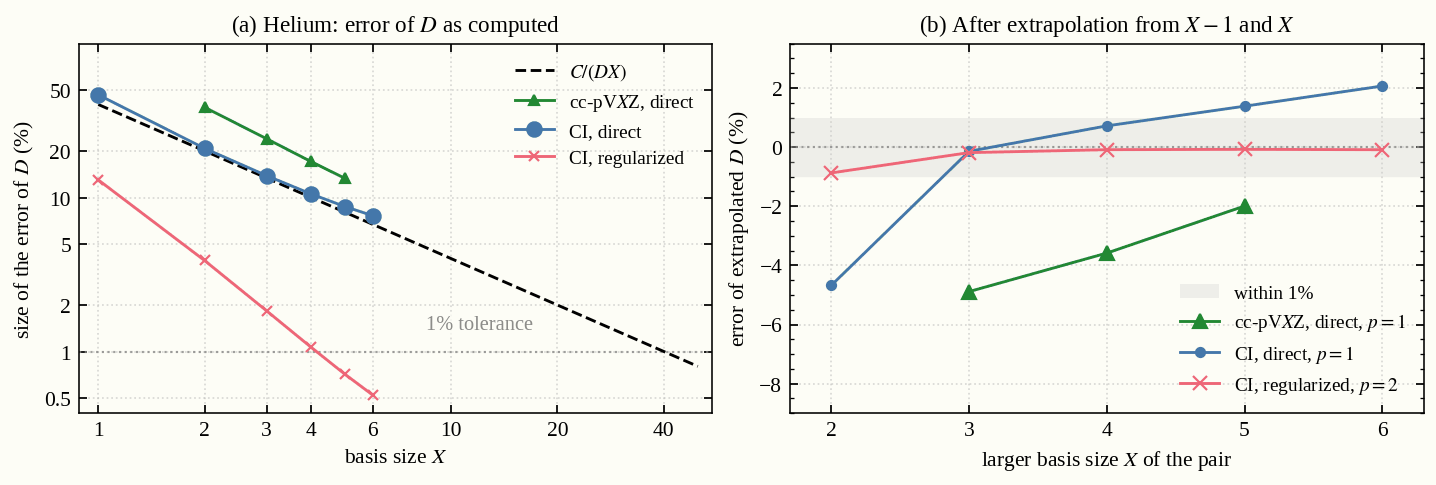

The quantity $D=\langle\delta(\mathbf r_{12})\rangle$ measures how often helium's two electrons meet. Suppose you need it to 1%. Which estimator and basis size $X$ should you choose?

**1. The missing cusp.** At small separation $s$, electron repulsion makes the exact wavefunction rise as $1+s/2$ (atomic units). In the configuration-interaction (CI) curves, $X$ counts the angular momenta kept, $l=0$ to $X-1$. These smooth waves cannot form the sharp minimum at $s=0$. They leave a defect whose width and height both scale as $1/X$.

**2. Reading the height.** The direct estimator evaluates the wavefunction at $s=0$, so its error inherits the height, $1/X$. With a complete radial set, the leading error is the dashed line in (a), where $C$ is a constant fixed by the exact wavefunction. Follow that line to the 1% tolerance to find the $X$ that brute force would demand.

**3. Averaging instead.** Since $\nabla^2(1/r_{12})$ is proportional to the delta function, integration by parts and the Schrödinger equation turn $D$ into averages over all space. This is the regularized estimator. Near contact it weights the defect by $1/s^2$, so the error scales as

$$\underbrace{X^{-3}}_{\text{volume}}\times\underbrace{X^{-1}}_{\text{height}}\times\underbrace{X^{2}}_{\text{weight}}=X^{-2}.$$

Doubling $X$ should therefore quarter the error. Between $X=3$ and $6$ the salmon curve falls from about 1.8% to 0.5%, nearly that much.

**4. Extrapolating.** If the error is $A/X^p$, two basis sizes suffice to eliminate $A$. For $p=1$ the estimate is $XD_X-(X-1)D_{X-1}$. This removes the dashed line exactly, but multiplies whatever lies above it. At $X=5$ and $6$ the blue points lie about 0.7 and 0.9 percentage points above the line, giving

$$6(0.9)-5(0.7)=1.9\ \text{percentage points}.$$

Compare the last blue point in (b). Calculations at the radial limit trace nearly all of this remainder to the finite radial set, 14 functions per $l$.

At $X=1$ and $2$ the excess is also positive, 6.3 and 0.8 points, but it comes mainly from higher-order terms, which fall faster than $1/X$. The subtracted term therefore wins: $2(0.8)-6.3=-4.7$, the first blue point. The blue curve crosses zero where this overcorrection and the radial error cancel.

The green points are full CI in standard cc-pV$X$Z bases, where radial and angular resolution grow together. Their error also falls somewhat faster than $1/X$, so $p=1$ overcorrects and lands below zero.

**5. The choice.**

- **One CI calculation:** use the regularized estimator, at the first salmon cross below the tolerance line in (a).
- **Two CI calculations:** use regularized values with $p=2$. The smallest pair already enters the grey band, but $X=2$ and $3$ buy a much safer margin, and the curve is nearly flat beyond them.
- **Only direct cc-pV$X$Z values:** extrapolate the largest pair, but budget for an error of about 2%, outside the 1% target.